# Looping transitions near a level anticrossing

## Problem

An electron spin $S\ge 1$ sits in an axial crystal field. The angle between the static field $\mathbf B$ and the crystal axis $z$ is $\theta$.

(a) Two levels whose magnetic quantum numbers differ by $k$ would cross at a field $B_c$, but a coupling opens a gap $\Delta(\theta)$. Find the resonance fields at microwave frequency $\nu$ and show that they coalesce with infinite slope $dB/d\theta$.

(b) Find $B_c$, $\Delta(\theta)$ and the coalescence angle $\theta_c$ for the two lowest levels of the axial spin.

(c) Show that the transition is allowed along the whole loop.

(d) Evaluate the result for a model Fe³⁺ centre in aluminium oxide at X band.

**Premises and conventions.** The spin Hamiltonian is

$$H=g\mu_B\,\mathbf B\cdot\mathbf S+D\left[S_z^2-\tfrac13 S(S+1)\right],\qquad g>0,\; D>0,$$

with isotropic $g$, without hyperfine or higher-order crystal-field terms. $D$ is an energy. The static field lies in the $xz$ plane, $\mathbf B=B(\sin\theta,0,\cos\theta)$ with $B>0$, and negative $\theta$ denotes a tilt to the other side of $z$. Parts (b) and (c) hold to leading order in $\varepsilon=h\nu/D\ll1$, for $\theta=O(\varepsilon)$ and $g\mu_B(B-B_c)=O(h\nu)$.

## Solution

### (a) Resonance fields of two coupled levels

Let the uncoupled energies vary linearly with field near $B_c$, with slopes that differ by $kg\mu_B$, where $k$ is a positive integer. Their difference is then

$$\beta=kg\mu_B(B-B_c).$$

Let the coupling matrix element be real and equal to $\Delta(\theta)/2\ge0$, independent of $B$ in this window. Measured from the mean energy, the Hamiltonian of the pair is

$$H_2=\frac12\begin{pmatrix}\beta&\Delta\\ \Delta&-\beta\end{pmatrix}.$$

Its characteristic equation is $E^2-(\beta^2+\Delta^2)/4=0$. The eigenvalues are therefore $\pm\frac12\sqrt{\beta^2+\Delta^2}$, and the splitting is

$$W(B,\theta)=\sqrt{\left[kg\mu_B(B-B_c)\right]^2+\Delta(\theta)^2}.$$

At $B=B_c$ the splitting has its minimum, $\Delta$. Resonance requires $W=h\nu$. Squaring this condition and solving for $B$ gives

$$\boxed{B_\pm(\theta)=B_c\pm\frac{\sqrt{(h\nu)^2-\Delta(\theta)^2}}{kg\mu_B}}$$

Three cases follow:

- For $\Delta<h\nu$ there are two resonance fields, one on each side of $B_c$.
- For $\Delta=h\nu$ both fields equal $B_c$.
- For $\Delta>h\nu$ the quantum is smaller than the minimum splitting, and the pair has no resonance in this window.

The resonance condition $W=h\nu$ selects the fields at which the splitting curve meets the level of the microwave quantum. The splitting is plotted against the field offset from $B_c$, both in units of $h\nu$, for three fixed gaps $\Delta$. The curve for $\Delta=h\nu/2$ cuts the horizontal line twice, the one for $\Delta=h\nu$ touches it at $B_c$, and the one for $\Delta=3h\nu/2$ stays above it.

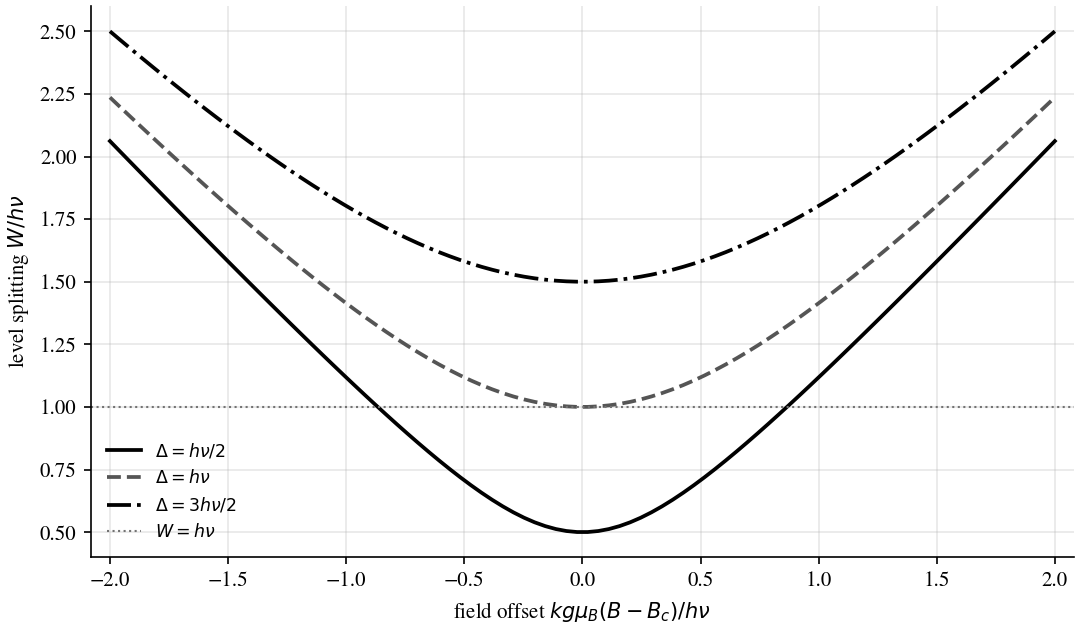

**Slope.** Where $\Delta<h\nu$, the chain rule gives

$$\frac{dB_\pm}{d\theta}=\mp\frac{\Delta\,\Delta'}{kg\mu_B\sqrt{(h\nu)^2-\Delta^2}},\qquad \Delta'=\frac{d\Delta}{d\theta}.$$

Let $\Delta(\theta_c)=h\nu$ with $\Delta'(\theta_c)>0$. As $\theta$ approaches $\theta_c$ from below, the numerator tends to the nonzero value $h\nu\,\Delta'(\theta_c)$ while the root in the denominator tends to zero. The slopes diverge with opposite signs.

The form of the approach follows from $\Delta\simeq h\nu-\Delta'(\theta_c)(\theta_c-\theta)$. Inserting this and keeping the term linear in $\theta_c-\theta$ under the root gives

$$B_\pm-B_c\simeq\pm\frac{\sqrt{2h\nu\,\Delta'(\theta_c)\,(\theta_c-\theta)}}{kg\mu_B}.$$

The two branches thus join as the two halves of a parabola with a tangent parallel to the field axis.

### (b) The axial spin

**Crossing field.** Write $b=g\mu_BB$. At $\theta=0$ the states $|m\rangle$ are eigenstates with energies $bm+Dm^2$, apart from a common constant. Neighbouring levels are separated by

$$E_{m+1}-E_m=b+D(2m+1).$$

For the pair $m=-S$ and $m=-S+1$, which has $k=1$, this becomes $b-(2S-1)D$. The pair crosses at

$$g\mu_BB_c=(2S-1)D.$$

**Isolation of the pair.** At this field the next level, $m=-S+2$, lies above the crossing by

$$(2S-1)D+D(-2S+3)=2D.$$

The spacing $E_{m+1}-E_m$ increases with $m$, so every further level lies higher still. The crossing pair is the lowest pair, and it is separated from all other levels by at least $2D$.

**Tilted field.** For $\theta\ne0$ the Zeeman term is $b\cos\theta\,S_z+b\sin\theta\,S_x$. Within the pair, the difference of the diagonal elements is

$$b\cos\theta-(2S-1)D=g\mu_B(B-B_c)+O(\varepsilon^2D),$$

because $1-\cos\theta=O(\varepsilon^2)$. The off-diagonal element follows from

$$\langle m+1|S_x|m\rangle=\tfrac12\sqrt{S(S+1)-m(m+1)}.$$

For $m=-S$ the radicand is $S(S+1)-S(S-1)=2S$, so the element is

$$b\sin\theta\,\frac{\sqrt{2S}}2=\frac{\sqrt{2S}}2(2S-1)D\sin\theta+O(\varepsilon^2D).$$

Here $b$ was replaced by its value at the crossing. The replacement changes $b$ by $O(\varepsilon D)$, and the factor $\sin\theta$ supplies another power of $\varepsilon$.

**Effect of the other levels.** The operator $S_x$ changes $m$ by one, so it links the pair to $|-S+2\rangle$ alone. This link is of order $\varepsilon D$ and the energy denominator is $2D+O(\varepsilon D)$. By quasi-degenerate perturbation theory the resulting change of the two-level Hamiltonian is $O(\varepsilon^2D)$. The retained terms are $O(\varepsilon D)$, so the two-level form of part (a) holds to leading order.

**Gap and coalescence angle.** The gap is twice the off-diagonal element:

$$\boxed{\Delta(\theta)=\sqrt{2S}\,(2S-1)\,D\,|\sin\theta|}$$

Since $\sin\theta=\theta+O(\varepsilon^3)$, the condition $\Delta=h\nu$ gives

$$\boxed{\theta_c=\frac{h\nu}{\sqrt{2S}\,(2S-1)\,D}}$$

For $S=1$ these results become $g\mu_BB_c=D$, $\Delta=\sqrt2\,D|\sin\theta|$ and $\theta_c=h\nu/(\sqrt2\,D)$. For $S=5/2$ they become

$$g\mu_BB_c=4D,\qquad \Delta=4\sqrt5\,D|\sin\theta|,\qquad \theta_c=\frac{h\nu}{4\sqrt5\,D}.$$

**Shape of the loop.** To this order $\Delta=h\nu\,|\theta|/\theta_c$. Inserting this into the resonance condition of part (a) with $k=1$ gives

$$\left[\frac{g\mu_B(B-B_c)}{h\nu}\right]^2+\left(\frac{\theta}{\theta_c}\right)^2=1.$$

The resonance fields trace a closed ellipse in the $(\theta,B)$ plane. Its centre is $(0,B_c)$, and its half-axes are $\theta_c$ and $h\nu/(g\mu_B)$.

### (c) The transition is allowed along the loop

Take $\theta\ge0$. On resonance, set $\beta=h\nu\cos\chi$ and $\Delta=h\nu\sin\chi$ with $0\le\chi\le\pi$. In the basis $(|-S+1\rangle,|-S\rangle)$ the upper and lower eigenvectors of $H_2$ are

$$|+\rangle=\begin{pmatrix}\cos\frac\chi2\\ \sin\frac\chi2\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin\frac\chi2\\ \cos\frac\chi2\end{pmatrix}.$$

Let the microwave field point along $y$, perpendicular to the static field. In the same basis

$$S_y=\frac{\sqrt{2S}}2\begin{pmatrix}0&-i\\ i&0\end{pmatrix}.$$

Multiplying out gives

$$\langle+|S_y|-\rangle=-\frac{i\sqrt{2S}}2\left(\cos^2\frac\chi2+\sin^2\frac\chi2\right)=-\frac{i\sqrt{2S}}2.$$

The element does not depend on $\chi$. To leading order the transition moment is the same at every point of the loop, including the coalescence point. Tilts with $\theta<0$ follow by a rotation of the system through $\pi$ about $z$, which reverses $S_y$ and leaves the magnitude of the element unchanged.

### (d) Numerical illustration

Consider a model Fe³⁺ centre, taken as high spin with $S=5/2$, on a strongly distorted axial site in a crystalline aluminium-oxide gate dielectric. The parameters $g=2$ and $D/h=30$ GHz are assumed. The numbers below belong to this model and are not measured properties of Al₂O₃. The microwave frequency is $\nu=9.5$ GHz, so $h\nu/D=0.317$.

**Centre and half-axes.** The formulas for $S=5/2$ give

$$B_c=\frac{4D}{g\mu_B}=4.287\ \text{T},\qquad \frac{h\nu}{g\mu_B}=0.339\ \text{T},\qquad \theta_c=\frac{h\nu}{4\sqrt5\,D}=2.03^\circ.$$

**Points on the loop.**

- At $\theta=0$: $B_-=3.947$ T and $B_+=4.626$ T.
- At $\theta=\theta_c/2=1.01^\circ$ the root in the ellipse equation is $\sqrt3/2$, so $B_-=3.993$ T and $B_+=4.581$ T.
- At $\theta=\theta_c$: $B_-=B_+=B_c=4.287$ T.

**Slope halfway.** Differentiating the ellipse at $\theta=\theta_c/2$ gives

$$\left|\frac{dB_\pm}{d\theta}\right|=\frac{h\nu}{\sqrt3\,g\mu_B\,\theta_c}=96.6\ \text{mT per degree}.$$

**Check against all six levels.** Diagonalising the full $6\times6$ Hamiltonian gives the splitting of the two lowest levels at these points. Divided by $h$, it is $9.49$ GHz at $(\theta_c/2,B_-)$, $9.52$ GHz at $(\theta_c/2,B_+)$ and $9.47$ GHz at $(\theta_c,B_c)$. Each value agrees with $\nu$ within 1 %.

**Answer:** in this model the two resonance lines start $0.679$ T apart at $\theta=0$ and merge at $4.287$ T when the field is tilted by $2.03^\circ$ from the crystal axis.